Student: Without a body diode, what carries reverse current when a GaN transistor's gate is off?

Lecturer: The channel: at fixed VGS, raising the source raises the gate too. Assume a quasi-static gradual channel, constant mobility μ and threshold Vth, no gate current, and ohmic access resistances RD (drain) and RS (source). The overdrive w is gate potential minus channel potential minus Vth. With current I > 0 from source to drain and U = Vth − VGS, its drain-end and source-end values are

a = VSD − I RD − U,  b = I RS − U.

For gate capacitance C per area, width W and length L, I dy = μCW w dw, with y running from source to drain. Integration gives

I = (K/2)(a² − b²),  K = μCW/L.

For b ≤ 0 the source end pinches off and zero replaces b. Hence

VSD = U + I RD + √(2I/K + max(b, 0)²),

and in saturation, I RS ≤ U,

VSD = Vth − VGS + √(2I/K) + I RD.

Student: Why has the source resistance vanished?

Lecturer: It lies beyond the pinch-off. The drain now supplies the electrons, so Vth is the gate-to-drain threshold. Each volt of negative gate bias adds one volt.

Student: Five parameters hardly make a scaling law.

Lecturer: Counting VSD, six quantities in volts and amperes leave four dimensionless groups. For U > 0 take

v = VSD/U,  x = 2I/(KU²),  ρ = KU RD/2,  σ = KU RS/2.

Saturation means σx ≤ 1, and there

v = 1 + √x + ρx.

At small current v → 1, with leading correction √x. At large U both corrections fall as 1/U. Large K leaves VSD ≈ U + I RD, corrected by √(2I/K); small K exchanges these roles. The drain resistance contributes linearly and dominates once I RD exceeds U + √(2I/K).

Student: Surely the square root dominates at some current?

Lecturer: Compare the terms pairwise:

√x = 1 at I₁ = KU²/2,
ρx = 1 at I₂ = U/RD,
√x = ρx at I₃ = 2/(K RD²).

Saturation ends at I₄ = U/RS. The square root is the largest term for 1 < x < 1/ρ². That window requires ρ < 1, and lies wholly within saturation if σ ≤ ρ².

Student: And beyond saturation, does gate bias still add directly?

Lecturer: No. For b > 0,

∂VSD/∂U = 1 − b/√(b² + 2I/K) < 1.

Expand the root on either side of the crossover b² = 2I/K. For small b, the saturated formula gains b²√(K/(8I)). For large b,

VSD = I(RD + RS) + I/(Kb) − I²/(2K²b³) + …

This covers large RS, large current and a gate driven far on. As I → ∞, b/I → RS, so the correction to the resistive drop tends to 1/(K RS), independent of gate bias.

Student: For a real load, can't I just use the threshold?

Lecturer: Take a 100 V model transistor carrying a constant 20 A throughout a 20 ns dead time. Assume Vth = 1.5 V, K = 20 A/V², RD = 0.01 Ω and RS = 0.001 Ω. At VGS = 0, ρ = 0.150 and σ = 0.0150, and the model's crossovers I₁ to I₄ are 22.5, 150, 1000 and 1500 A.

The current I is varied in the plot, with VGS = 0 and these device parameters held fixed, to compare the full VSD with the three terms that add up to it in saturation. The threshold term U = 1.50 V is the largest until the square root crosses it at I₁ = 22.5 A. The drain term I RD overtakes the square root at I₃ = 1000 A, shortly before saturation ends at I₄ = 1500 A.

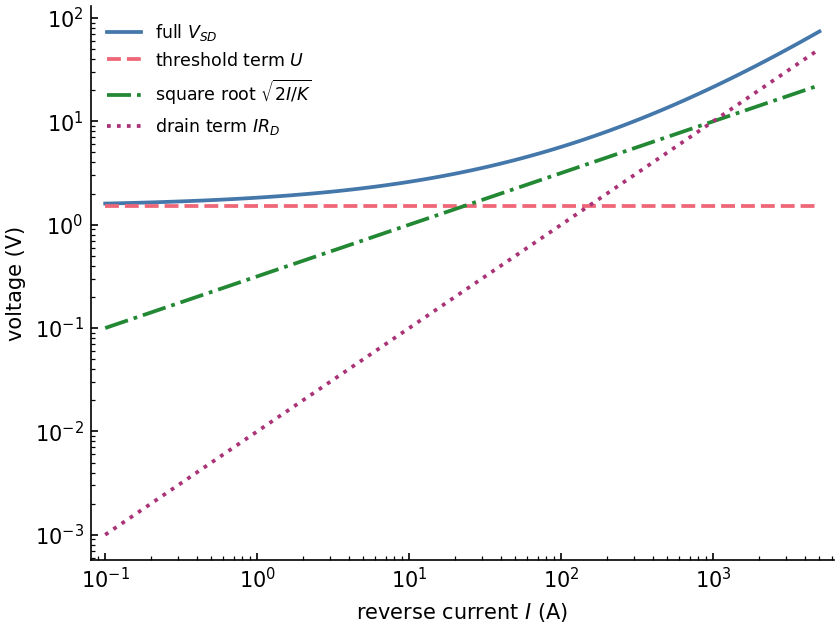

The load is saturated and near the first crossover, with x = 0.889. The square root adds 1.41 V to the threshold and the resistance 0.200 V, giving VSD = 3.11 V. The energy dissipated per dead time t is E = VSD I t = 1.25 μJ.

Student: What does holding the gate at −3 V cost?

Lecturer: The drop becomes 6.11 V and the energy 2.45 μJ. Driving the gate to +5 V instead makes b positive, and the full formula gives 0.493 V and 0.197 μJ over the same interval.